# Space charge and negative resistance in the Townsend discharge

In a Townsend discharge the ions crossing the gap tilt the electric field. The ionisation coefficient is a curved function of the field, so the tilt changes the mean ionisation even when the voltage is held fixed. The voltage that sustains the current must then shift. This page derives the shift, finds the condition under which the voltage falls as the current rises, and evaluates both for a model gap.

## Premises and conventions

The gap is planar, with the cathode at $x=0$ and the anode at $x=d$. $E(x)>0$ denotes the magnitude of the field, which points from anode to cathode. $J>0$ is the magnitude of the total current density, and $V=\int_0^d E\,dx$ is the gap voltage. The gas pressure is $p$, at a fixed gas temperature.

1. The discharge is steady and one-dimensional. Diffusion, recombination and attachment are left out.
2. Electrons ionise at a rate per unit length $\alpha(E)$ set by the local field, with $\alpha'(E)>0$. Primes on $\alpha$ are derivatives with respect to $E$ at fixed $p$.
3. Each ion that reaches the cathode releases $\gamma$ electrons on average, with $\gamma$ constant. No ions enter from the anode.
4. The space charge is that of the ions. They are singly charged and drift at speed $\mu E$, where $\mu$ is their mobility.
5. The space charge is weak: the field changes across the gap by an amount small compared with its mean. Results are kept to leading order in this change.

## Step 1: the condition for a self-sustained current

Let $J_e(x)$ and $J_i(x)$ be the magnitudes of the electron and ion current densities. Ionisation makes the electron current grow towards the anode:

$$\frac{dJ_e}{dx}=\alpha(E)\,J_e ,\qquad J_e(d)=J_e(0)\exp\!\int_0^d\alpha(E)\,dx .$$

In steady state $J_e+J_i=J$ at every $x$. At the anode $J_i(d)=0$, so $J_e(d)=J$. At the cathode $J_e(0)=\gamma J_i(0)$, so

$$J=J_e(0)+J_i(0)=J_e(0)\left(1+\frac1\gamma\right).$$

Dividing $J_e(d)=J$ by $J_e(0)$ gives the condition

$$\int_0^d\alpha(E)\,dx=K,\qquad K=\ln\!\left(1+\frac1\gamma\right).$$

The current does not appear in this condition explicitly. It enters through the shape of $E(x)$.

As $J\to0$ the space charge vanishes and the field is uniform. Call this field $E_0$ and the corresponding voltage $V_0=E_0d$. They satisfy

$$\alpha(E_0)\,d=K .$$

## Step 2: the voltage shift for a weakly non-uniform field

Write $\langle f\rangle=\frac1d\int_0^d f\,dx$ for the average over the gap. Split the field into its mean and a deviation:

$$E(x)=\bar E+\varepsilon(x),\qquad \langle\varepsilon\rangle=0,\qquad V=\bar E\,d .$$

Expanding $\alpha$ about $\bar E$ and averaging removes the linear term, because $\langle\varepsilon\rangle=0$:

$$\langle\alpha(E)\rangle=\alpha(\bar E)+\tfrac12\alpha''(\bar E)\langle\varepsilon^2\rangle+O(\varepsilon^3).$$

The condition of Step 1 requires $\langle\alpha(E)\rangle=K/d=\alpha(E_0)$. Let $\bar E=E_0+\delta$. Since $\alpha(\bar E)=\alpha(E_0)+\alpha'(E_0)\delta+O(\delta^2)$, the condition becomes

$$\alpha'(E_0)\,\delta+\tfrac12\alpha''(E_0)\langle\varepsilon^2\rangle=0$$

to second order in $\varepsilon$. This shows that $\delta$ is itself of second order. Replacing $\alpha''(\bar E)$ by $\alpha''(E_0)$ therefore changes the equation at fourth order, and the $\delta^2$ term is also of fourth order.

The voltage shift is $\delta V=V-V_0=\delta\,d$, so

$$\boxed{\;\delta V=-\frac d2\,\frac{\alpha''}{\alpha'}\,\langle\varepsilon^2\rangle\;}$$

with both derivatives taken at $E_0$.

The sign follows from the curvature of $\alpha$. If $\alpha''>0$, the part of the gap with the stronger field gains more ionisation than the other part loses. The mean ionisation would exceed the required value at the old voltage, so the voltage falls. If $\alpha''<0$, the argument reverses and the voltage rises.

### A linear tilt

Let the field fall linearly from cathode to anode by a total amount $\Delta E$:

$$\varepsilon(x)=\Delta E\left(\frac12-\frac xd\right).$$

With $t=x/d$,

$$\langle\varepsilon^2\rangle=\Delta E^2\int_0^1\left(\tfrac12-t\right)^2dt=\frac{\Delta E^2}{12},$$

and the shift is

$$\delta V=-\frac d{24}\,\frac{\alpha''}{\alpha'}\,\Delta E^2 .$$

## Step 3: the tilt produced by the current

The field component along $+x$ is $-E$, so Gauss's law for a positive charge density $\rho$ reads

$$\frac{dE}{dx}=-\frac{\rho}{\varepsilon_0},\qquad \rho=\frac{J_i}{\mu E}.$$

Here $\varepsilon_0$ is the vacuum permittivity. The field is strongest at the cathode.

To first order in $J$, the right-hand side may be evaluated in the uniform field $E_0$, with $\mu$ taken at that field. This leaves an error of order $J^2$ in $\varepsilon$, hence of order $J^3$ in $\langle\varepsilon^2\rangle$.

In the uniform field, $J_e(x)=J\,e^{-\alpha(E_0)(d-x)}$. Measure position from the anode by $s=(d-x)/d$. Because $\alpha(E_0)d=K$,

$$J_i=J\left(1-e^{-Ks}\right).$$

Since $dx=-d\,ds$, Gauss's law becomes

$$\frac{dE}{ds}=\Delta E_J\left(1-e^{-Ks}\right),\qquad \Delta E_J=\frac{Jd}{\varepsilon_0\mu E_0}.$$

Integrating from the anode gives

$$E(s)=E(0)+\Delta E_J\,g(s),\qquad g(s)=s-\frac{1-e^{-Ks}}K .$$

For $K\to\infty$ the ions are created in a vanishingly thin layer at the anode, and $g(s)\to s$. The tilt is then linear and its total drop is $\Delta E=\Delta E_J$. This is the linear-tilt model.

### Correction for finite $K$

At finite $K$ the ion current builds up across the whole gap. The general formula of Step 2 needs the variance of $g$. Define

$$q(K)=12\left(\langle g^2\rangle-\langle g\rangle^2\right),\qquad \langle\varepsilon^2\rangle=\frac{q\,\Delta E_J^2}{12}.$$

The additive constant $-1/K$ in $g$ does not affect its variance, so it is enough to treat $s+e^{-Ks}/K$. With $\eta=e^{-K}$, the required integrals over $0\le s\le1$ are

$$\langle e^{-Ks}\rangle=\frac{1-\eta}K,\quad
\langle s\,e^{-Ks}\rangle=\frac{1-\eta-K\eta}{K^2},\quad
\langle e^{-2Ks}\rangle=\frac{1-\eta^2}{2K}.$$

The variance of a sum is the sum of the variances plus twice the covariance. With $\langle s\rangle=1/2$ and variance $1/12$ for $s$,

$$\begin{aligned}
\frac q{12}={}&\frac1{12}+\frac2K\left[\frac{1-\eta-K\eta}{K^2}-\frac{1-\eta}{2K}\right]\\
&+\frac1{K^2}\left[\frac{1-\eta^2}{2K}-\frac{(1-\eta)^2}{K^2}\right].
\end{aligned}$$

Multiplying by 12 and collecting powers of $K$ gives

$$q(K)=1-\frac{12(1+\eta)}{K^2}+\frac{6(1-\eta)(5+\eta)}{K^3}-\frac{12(1-\eta)^2}{K^4}.$$

This tends to 1 as $K\to\infty$, which recovers the linear tilt. For every finite $K>0$, $q$ is positive because it is 12 times the variance of a non-constant function. The finite width of the ionising region changes the size of the voltage shift but not its sign. The leading-order result is

$$\delta V=-\frac{q\,d}{24}\,\frac{\alpha''}{\alpha'}\left(\frac{Jd}{\varepsilon_0\mu E_0}\right)^2 .$$

## Step 4: the sign for an exponential ionisation law

Now take Townsend's form

$$\alpha=A\,p\,e^{-Bp/E},$$

with positive constants $A$ and $B$. Its derivatives are

$$\alpha'=\alpha\,\frac{Bp}{E^2},\qquad
\alpha''=\alpha\left[\left(\frac{Bp}{E^2}\right)^2-\frac{2Bp}{E^3}\right].$$

Their ratio is

$$\frac{\alpha''}{\alpha'}=\frac{Bp-2E}{E^2}.$$

It is positive when $E_0/p<B/2$. Under this condition the voltage falls as the current rises.

### The same condition in terms of $pd$

Inserting the exponential law into $\alpha(E_0)d=K$ gives $Apd\,e^{-Bpd/V_0}=K$. For $Apd>K$ this can be solved for the voltage:

$$V_0=\frac{B\,pd}{L},\qquad L=\ln\frac{A\,pd}K>0 .$$

This is the Paschen curve. Its slope is

$$\frac{dV_0}{d(pd)}=B\,\frac{L-1}{L^2},$$

which changes from negative to positive at $L=1$. The minimum therefore lies at

$$(pd)_{\min}=\frac{\mathrm eK}A,\qquad V_{\min}=\frac{\mathrm eKB}A,$$

where $\mathrm e$ is the base of natural logarithms.

On the curve $E_0/p=V_0/(pd)=B/L$. The condition $E_0/p<B/2$ is thus the same as $L>2$, or

$$pd>\frac{\mathrm e^2K}A=\mathrm e\,(pd)_{\min}.$$

The voltage falls with current when $pd$ exceeds 2.718 times its value at the Paschen minimum. Between the minimum and this threshold, $1<L<2$ and the space charge raises the voltage. The sign change thus occurs on the right-hand branch of the Paschen curve, away from its minimum.

### The relative shift and the differential resistance

Since $Bp/E_0=L$, the curvature ratio is $\alpha''/\alpha'=(L-2)/E_0$. With $V_0=E_0d$ the shift takes the compact form

$$\boxed{\;\frac{\delta V}{V_0}=-\frac{q\,(L-2)}{24}\left(\frac{\Delta E_J}{E_0}\right)^2\;}$$

Setting $q=1$ gives the linear-tilt model.

Let the current be spread uniformly over an electrode area $S$, so that $I=JS$. Because $\Delta E_J$ is proportional to $J$, the shift is proportional to $I^2$. The differential resistance is

$$\frac{dV}{dI}=\frac{2\,\delta V}{I}.$$

It is negative for $L>2$. Its magnitude is proportional to $I$ at leading order, so it vanishes as the current tends to zero. The negative resistance therefore comes from the space charge: the uniform-field condition fixes $V_0$ independently of current.

## Numerical illustration: argon between copper electrodes

Consider argon as the process gas at 5 Torr in a gap of 1 cm between copper electrodes. The current density is 5 × 10⁻⁷ A cm⁻² over an area of 10 cm².

The model uses these assumed parameters:

- ionisation constants $A=$ 12 cm⁻¹ Torr⁻¹ and $B=$ 180 V cm⁻¹ Torr⁻¹;
- electron yield $\gamma=$ 0.01 for the copper cathode;
- ion mobility $\mu=$ 200 cm² V⁻¹ s⁻¹ at the field and pressure of the gap.

The numbers below are results of this model.

**Position on the Paschen curve.** The yield gives $K=$ 4.62, and the minimum lies at $(pd)_{\min}=$ 1.05 Torr cm. The threshold for a falling voltage is $\mathrm e(pd)_{\min}=$ 2.84 Torr cm. The gap has $pd=$ 5 Torr cm, which is above the threshold.

**Uniform field.** Here $L=$ 2.57, so the zero-current voltage is $V_0=$ 351 V and the field is $E_0=$ 351 V cm⁻¹. The reduced field $E_0/p=$ 70.2 V cm⁻¹ Torr⁻¹ is below $B/2=$ 90 V cm⁻¹ Torr⁻¹, in agreement with the first form of the criterion.

The voltage shift is still positive at the Paschen minimum and turns negative only beyond the threshold at $pd=$ 2.84 Torr cm. The curve is the leading-order relative shift $\delta V/V_0$ for the ion current built up by ionisation, divided by $(\Delta E_J/E_0)^2$ and plotted against $pd$, with $A=$ 12 cm⁻¹ Torr⁻¹ and $\gamma=$ 0.01 held fixed.

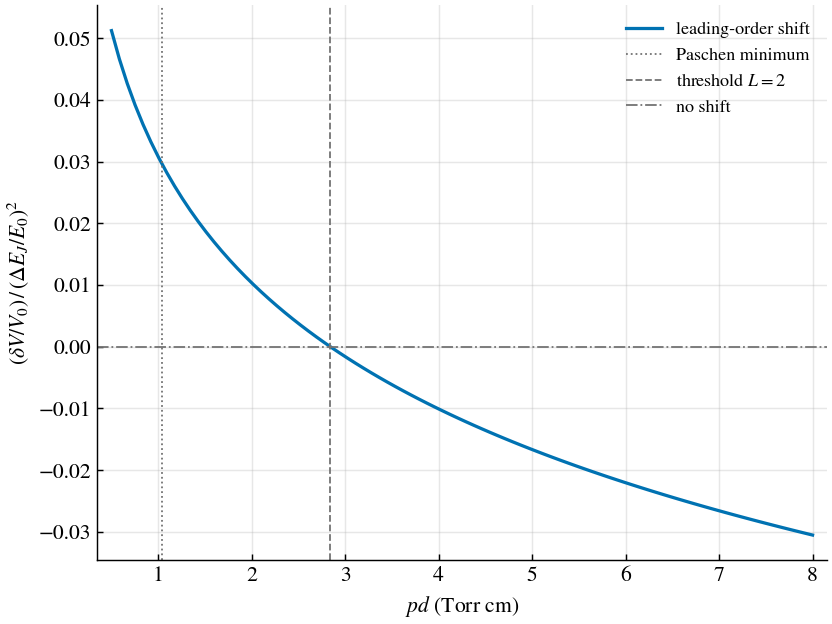

**Space charge.** The field scale is $\Delta E_J=$ 80.5 V cm⁻¹, which is 0.229 of $E_0$. The profile factor is $q=$ 0.708.

The leading-order shifts can be compared with a direct numerical solution of $\int_0^d\alpha(E)\,dx=K$ for the mean field. Each direct solution keeps the stated deviation $\varepsilon(x)$ fixed but does not expand $\alpha$.

| Field profile | $\delta V$ from the formula (V) | $\delta V$ from direct solution (V) |
|---|---|---|
| Linear tilt, $q=1$ | −0.434 | −0.440 |
| Ion current built up by ionisation | −0.308 | −0.303 |

Both profiles give a negative shift. For the ion current built up by ionisation, the formula gives a differential resistance of

$$\frac{dV}{dI}=\frac{2\,\delta V}{JS}=$$ −1.23 × 10⁵ Ω.

The model discharge therefore has a negative differential resistance at this current.